# Near-parallel vectors and harmonic gradients near a pole

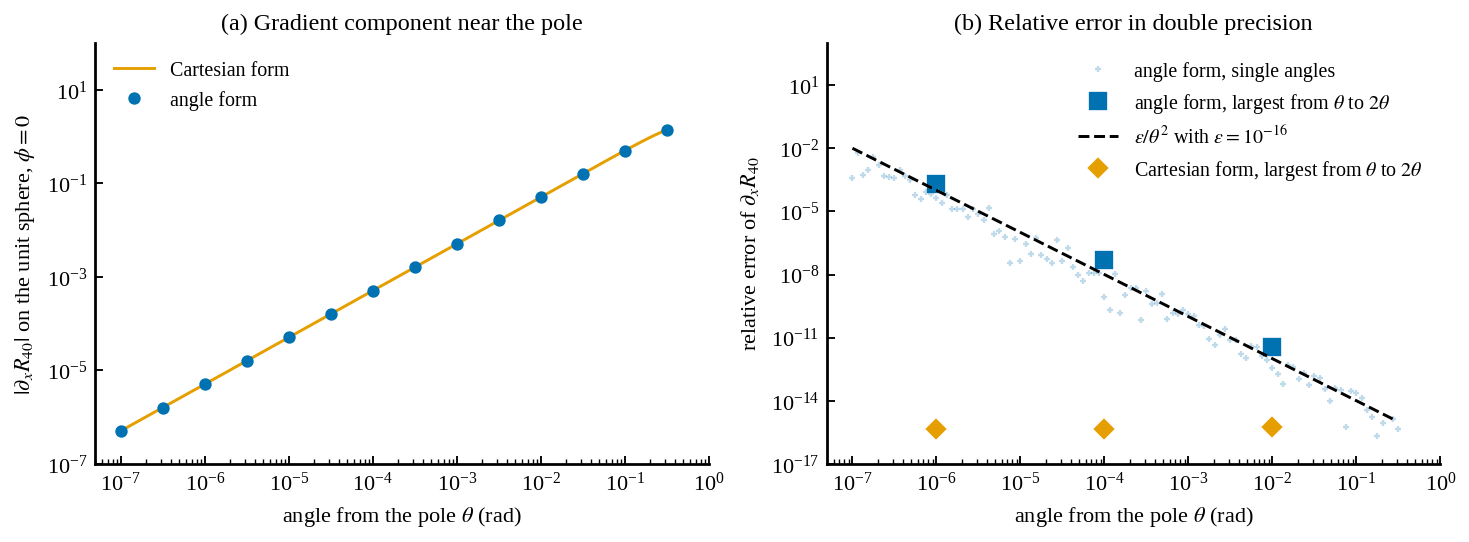

If you have computed a small angle between two unit vectors as $\theta=\arccos(\mathbf a\cdot\mathbf b)$, you have met the law in panel (b). Near $\theta=0$ the cosine is $1-\theta^2/2$, so a rounding error $\epsilon$ in it shifts the angle by about $\epsilon/\theta$. The relative error is then of order $\epsilon/\theta^2$.

The figure tests a gradient component of $R_{40}$, the solid harmonic of degree 4 and order 0, on the unit sphere in double precision. The angle form uses $u=\cos\theta$ and the Legendre polynomials $P_3$ and $P_4$:

$$\frac{dP_4}{d\theta}=\frac{4\,(uP_4-P_3)}{\sin\theta},\qquad \sin\theta=\sqrt{1-u^2}.$$

**What carries over.** In panel (b), count the decades the blue squares fall between the leftmost and the rightmost, and divide by the decades travelled in $\theta$. The quotient is the power law of the arccosine. Panel (a) completes the match: the component itself shrinks in proportion to $\theta$, as a small angle does. Multiplying value by relative error leaves an absolute error of order $\epsilon/\theta$, which grows toward the pole even as the quantity vanishes.

**What changes.** For the angle between vectors, an accurate sine is enough: take it from the length of the cross product. For the harmonic, it is no cure. The numerator $uP_4-P_3$ is of order $\theta^2$ but is a difference of two numbers near one, so it keeps a relative error of order $\epsilon/\theta^2$ however good the sine. The swap can even hurt. Near the pole the numerator is nearly proportional to $1-u^2$, and the sine is the root of that same quantity, so an error in $u$ partly cancels in the quotient. A sine from elsewhere removes this cancellation.

The Cartesian form avoids the delicate quotient altogether. On the unit sphere, with $z=\cos\theta$,

$$\partial_xR_{40}=-\sqrt{\frac{9}{4\pi}}\;x\,\frac{15z^2-3}{2}.$$

The smallness sits in the factor $x$, which is supplied directly, and the remaining factor stays far from zero near the pole. Hence the level row of orange diamonds.

**A new case: single precision.** The rounding unit is now about $6\times10^{-8}$ instead of $10^{-16}$. At a fixed relative error, the law gives $\theta\propto\sqrt{\epsilon}$, so every angle on the dashed line is multiplied by

$$\sqrt{\frac{6\times10^{-8}}{10^{-16}}}\approx2.4\times10^{4}.$$

Take the left end of the dashed line, where the error is one percent, and multiply its angle by this factor. The result is about $2.4\times10^{-3}$ rad, or 0.14°. A neighbouring atom that close to the $z$ axis is nothing unusual in a crystal aligned with the axes and shaken by thermal motion.

The dashed line gives a scale, not a bound: the squares lie above it by factors of up to about five. To allow for that at the same tolerance, widen the angle by $\sqrt5$, to roughly $5\times10^{-3}$ rad. Inside that cone, use the Cartesian form.